# Polaron-phonon bound states below the one-phonon continuum

## Statement

**Model.** One electron moves on an infinite lattice with $z$ nearest neighbours per site and couples to one dispersionless oscillator on each site (the Holstein model):

$$H=-t\sum_{i,\delta}c^\dagger_{i+\delta}c_i+\Omega\sum_i b_i^\dagger b_i-g\,\Omega\sum_i n_i\,(b_i+b_i^\dagger).$$

Here $\delta$ runs over the $z$ neighbour vectors, $t>0$, $g>0$ and $\hbar=1$, so that $\Omega$ is the energy of one phonon. The polaron energy is $E_p=g^2\Omega$.

**Premises.** The effective Hamiltonian is taken to second order in $t$, and $g^2=E_p/\Omega\gg1$.

**Result.** Virtual hops of the polaron to its neighbours and back soften the phonons on the star formed by the polaron site and its $z$ neighbours. To leading order in $\Omega/E_p$, the excitation energies are

$$\omega_{z+1}=\Omega\left[1-\frac{(z+1)\,t^2}{4E_p^2}\right]\ \text{(one mode)},\qquad
\omega_{1}=\Omega\left[1-\frac{t^2}{4E_p^2}\right]\ \text{($z-1$ modes)}.$$

The remaining star mode, with equal amplitudes on all $z+1$ sites, stays at $\Omega$. Real displacements of the polaron enter through an operator whose norm is at most

$$w=e^{-g^2}\left[z\,t\,(2g^2-1)+\frac{3z(z-1)\,t^2g^2}{\Omega}\right].$$

If $\Omega-\omega_1>2w$, at least $z$ polaron-phonon bound states lie below the one-phonon continuum at every total momentum. Since $w$ is exponentially small in $E_p/\Omega$, the condition is met for sufficiently small $\Omega/E_p$ at fixed $t/E_p>0$.

## Proof

### 1. Displaced oscillators

Let $U=\exp[g\sum_i n_i(b_i^\dagger-b_i)]$. Then $U^\dagger b_iU=b_i+g\,n_i$. For one electron $n_i^2=n_i$, and the terms linear in $b_i$ cancel:

$$U^\dagger HU=-E_p+\Omega\sum_i b_i^\dagger b_i+V .$$

In $V$, a hop from $i$ to $j$ carries the phonon operator

$$e^{-g(b_j^\dagger-b_j)}\,e^{g(b_i^\dagger-b_i)}=e^{\sqrt2\,g\,(d^\dagger-d)}\equiv D,\qquad d=\frac{b_i-b_j}{\sqrt2}.$$

Thus a hop acts on the relative mode $d$ of its bond and leaves every orthogonal phonon mode unchanged. Put $a=2g^2$. With $|n\rangle$ the number states of $d$,

$$\langle n|D|0\rangle=e^{-a/2}\frac{a^{n/2}}{\sqrt{n!}} .$$

From $D\,d^\dagger=(d^\dagger-\sqrt a)\,D$ it follows that

$$\langle n|D|1\rangle=e^{-a/2}\,\frac{a^{(n-1)/2}}{\sqrt{n!}}\,(n-a).$$

### 2. Virtual hops to a neighbour and back

At $t=0$, all states with one phonon form a degenerate level, whatever the positions of polaron and phonon. Let $P$ project on this level, let $Q=1-P$, and let $H_0$ be the transformed Hamiltonian without $V$. The effective Hamiltonian to second order is

$$E+PVP+PVQ\,(E-H_0)^{-1}QVP,\qquad E=-E_p+\Omega .$$

Consider first the second-order processes in which the polaron returns to its starting site 0 from neighbour $j$. The phonon is either in the relative mode $d_j$ of that bond or in an orthogonal mode. In the second case it is a spectator, and the hop starts from the vacuum of $d_j$. The two energies are $-t^2S_1/\Omega$ and $-t^2S_0/\Omega$, with

$$S_0=e^{-a}\sum_{n\ge1}\frac{a^n}{n!\,n},\qquad
S_1=e^{-a}\sum_{n\ne1}\frac{a^{n-1}(n-a)^2}{n!\,(n-1)} .$$

The omitted terms have an intermediate state inside the degenerate level, which $Q$ removes. There are no cross terms between the two cases, because the spectator number is conserved and the initial and final states both hold one phonon. Each neighbour therefore contributes

$$-\frac{t^2}{\Omega}\left[S_0+(S_1-S_0)\,d_j^\dagger d_j\right].$$

The first term gives the shift $-zt^2S_0/\Omega$, which is also present without a phonon. The second term changes the phonon energy.

### 3. Closed form of the difference

Write

$$\frac{(n-a)^2}{n-1}=(n-1)-2(a-1)+\frac{(a-1)^2}{n-1}.$$

With the weight $a^{n-1}/n!$, the three sums over $n\ne1$ are as follows.

- $\displaystyle\sum_{n\ne1}\frac{a^{n-1}}{n!}(n-1)=e^a\left(1-\frac1a\right)$.
- $\displaystyle\sum_{n\ne1}\frac{a^{n-1}}{n!}=\frac{e^a}{a}-1$.
- $\displaystyle\sum_{n\ne1}\frac{a^{n-1}}{n!\,(n-1)}=e^aS_0-\frac{e^a}{a}+1$.

The third sum uses, for $n\ge2$,

$$\frac1{n!\,(n-1)}=\frac1{(n-1)!\,(n-1)}-\frac1{n!},$$

which gives $e^aS_0-(e^a-1-a)/a$. The term $n=0$ adds $-1/a$.

Insertion gives

$$S_1=(a-1)^2S_0-(a-1)+(a^2-1)e^{-a},$$

and hence

$$F\equiv S_1-S_0=a(a-2)S_0-(a-1)+(a^2-1)e^{-a}.$$

### 4. Strong coupling

Differentiating the series $\sum_{n\ge1} a^n/(n!\,n)$ term by term gives $(e^a-1)/a$. Therefore

$$S_0=e^{-a}\int_0^a\frac{e^s-1}{s}\,ds=e^{-a}\left[\mathrm{Ei}(a)-\gamma-\ln a\right],$$

where $\gamma$ is Euler's constant and $\mathrm{Ei}$ the exponential integral. Split the integral at $s=1$. The part below 1 and the logarithm from the upper part are exponentially small after multiplication by $e^{-a}$. Repeated integration by parts of $e^{-a}\int_1^a(e^s/s)\,ds$ gives, for $a\to\infty$,

$$S_0=\frac1a+\frac1{a^2}+\frac2{a^3}+\frac6{a^4}+\frac{24}{a^5}+O(a^{-6}).$$

In $a(a-2)S_0$, the terms of order $a$ and $1$ sum to $a-1$ and cancel against $-(a-1)$. The terms of order $1/a$ are $2/a-2/a=0$. The next two orders have coefficients $6-4=2$ and $24-12=12$:

$$F=\frac2{a^2}+\frac{12}{a^3}+O(a^{-4})
=\frac{\Omega^2}{2E_p^2}\left[1+\frac{3\Omega}{E_p}+O\!\left(\frac{\Omega^2}{E_p^2}\right)\right].$$

### 5. Modes of the star

Since $d_j^\dagger d_j=\tfrac12(b_0^\dagger-b_j^\dagger)(b_0-b_j)$, the phonon energy matrix for a polaron held at site 0 is

$$\Omega\,\mathbf 1-\frac{t^2F}{2\Omega}\,L .$$

On phonon amplitudes $x_0,x_1,\dots,x_z$, the matrix $L$ acts as

$$(Lx)_0=\sum_{j=1}^z(x_0-x_j),\qquad (Lx)_j=x_j-x_0 .$$

Outside the star $L$ vanishes. Its eigenvectors on the star follow by insertion.

- $x_0=z$ and $x_j=-1$ give $\lambda=z+1$.
- $x_0=0$ and $\sum_jx_j=0$ give $\lambda=1$, with $z-1$ independent vectors.
- Equal amplitudes give $\lambda=0$.

These are $z+1$ independent vectors, so the list is complete. The energies are

$$\omega_\lambda=\Omega-\frac{\lambda\,t^2F}{2\Omega},$$

and the leading term of $F$ gives the stated result.

### 6. The same softening from the adiabatic potential

Replace $b_i+b_i^\dagger$ by the classical value $2g\,u_i$. The elastic energy is then $E_p\sum_iu_i^2$, and the electron level on site $i$ is $-2E_pu_i$. For an electron localized near site 0, second-order perturbation theory in $t$ gives

$$V_{\rm ad}=E_p\sum_iu_i^2-2E_pu_0-\sum_{j=1}^z\frac{t^2}{2E_p(u_0-u_j)} .$$

At $t=0$ the minimum is $u_0=1$, with all other $u_i=0$. Hopping moves it by an amount of order $t^2/E_p^2$, which alters the second derivatives at order $t^4$. To order $t^2$ they can therefore be taken at the old minimum:

$$\frac{\partial^2V_{\rm ad}}{\partial u_i\,\partial u_k}=2E_p\,\delta_{ik}-\frac{t^2}{E_p}L_{ik}.$$

All oscillators have the same mass, so squared frequencies are proportional to the eigenvalues of this matrix:

$$\omega_\lambda^2=\Omega^2\left(1-\frac{\lambda t^2}{2E_p^2}\right).$$

The square root to order $t^2$ reproduces the leading result of section 5.

### 7. Real displacements of the polaron

The remaining terms of the effective Hamiltonian, collected in $W$, change the polaron's site. Their norm is bounded in two parts.

**First order.** For each direction $\delta$, the hop within the one-phonon level has the phonon part $-t\,e^{-g^2}(1-a\,d^\dagger d)$, by the matrix elements of section 1. For $a\ge2$ its norm is $t\,e^{-g^2}(2g^2-1)$. Different starting sites lead to orthogonal final states, so the sum over sites for one direction has the same norm. The $z$ directions together give at most $z\,t\,e^{-g^2}(2g^2-1)$.

**Second order.** Consider a path $i\to j\to k$ with $k\ne i$.

- Oscillator $i$ is acted on in the first hop and oscillator $k$ in the second. With one phonon before and after, the product of their two matrix elements is at most $g^2e^{-g^2}$ in magnitude for $g\ge1$.
- The sum over intermediate states of oscillator $j$ is at most $1/\Omega$ in magnitude. This follows from the Cauchy-Schwarz inequality, since displacement operators are unitary and every energy denominator has magnitude at least $\Omega$.
- The phonon either sits on one of the three sites of the path or is a spectator. The operator thus consists of a $3\times3$ block and diagonal spectator entries, and its norm is at most three times the largest entry.

With $z(z-1)$ pairs of successive directions, this part is at most $3z(z-1)t^2g^2e^{-g^2}/\Omega$. The two parts add to $w$.

### 8. Binding

Let $E_f=-E_p-zt^2S_0/\Omega$ be the polaron energy without displacements. At total momentum $K$, the one-phonon Hamiltonian acts on the phonon's position relative to the polaron:

$$H_K=E_f+\Omega-\frac{t^2F}{2\Omega}L+W_K,\qquad \|W_K\|\le w .$$

When the phonon is far from the polaron, $W_K$ reduces to the hopping of a polaron without a phonon. The difference between $H_K$ and this free problem has finite rank, because it acts on a finite set of relative positions. By Weyl's theorem, the continuum of $H_K$ is therefore the polaron band raised by $\Omega$. The bounds of section 7 without a phonon are $z\,t\,e^{-g^2}$ and $z(z-1)t^2e^{-g^2}/\Omega$, whose sum does not exceed $w$. Hence the continuum starts no lower than $E_f+\Omega-w$.

On the $z$-dimensional space of softened modes with $F>0$, the expectation value of $H_K$ is at most

$$E_f+\Omega-\frac{t^2F}{2\Omega}+w .$$

By the min-max principle, $H_K$ has at least $z$ eigenvalues below the continuum if

$$\frac{t^2F}{2\Omega}>2w .$$

The left side is $\Omega-\omega_1$. At fixed $t/E_p$ it tends to $\Omega t^2/(4E_p^2)$ for large $g^2$, whereas $w/\Omega$ is $e^{-g^2}$ times a polynomial in $g^2$. The condition therefore holds for sufficiently large $g^2$. $\blacksquare$

## Numerical illustration: simple cubic lattice at $E_p=8t$

The simple cubic lattice has $z=6$. The model parameters $t=$ 50 meV and $\Omega=$ 20 meV are assumed. They give $E_p=$ 400 meV and $g^2=$ 20.0.

| Mode | Number | $\Omega-\omega_\lambda$, leading order (meV) | $\Omega-\omega_\lambda$, with full $F$ (meV) |
|---|---|---|---|
| $\lambda=7$ | 1 | 0.547 | 0.644 |
| $\lambda=1$ | 5 | 0.0781 | 0.0920 |

In the leading-order formula, the strongly softened mode lies at 0.9727 $\Omega$ and the five others at 0.9961 $\Omega$. The full function $F$ enlarges both shifts by the factor 1.18.

The displacement bound is $w=$ 4.88 × 10⁻⁴ meV. Twice this value is smaller than the weakest shift, so the criterion of section 8 is fulfilled. Within the second-order effective Hamiltonian, the model has at least six bound states below the one-phonon continuum at every total momentum.

The weakest shift $\Omega-\omega_1$, with the full $F$, is plotted against twice the displacement bound, $2w$, for varying phonon energy $\Omega$ at fixed $t=$ 50 meV, $E_p=$ 400 meV and $z=6$. The bound rises much more steeply with $\Omega$ than the shift and overtakes it at $\Omega=$ 27.7 meV. Beyond this crossing the criterion no longer guarantees the six bound states, though it does not exclude them.

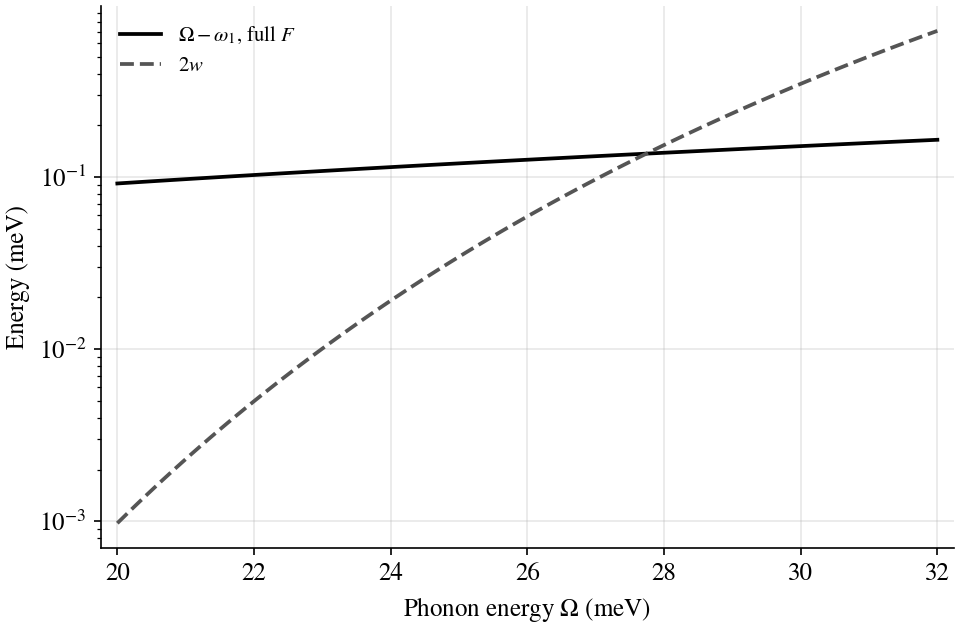

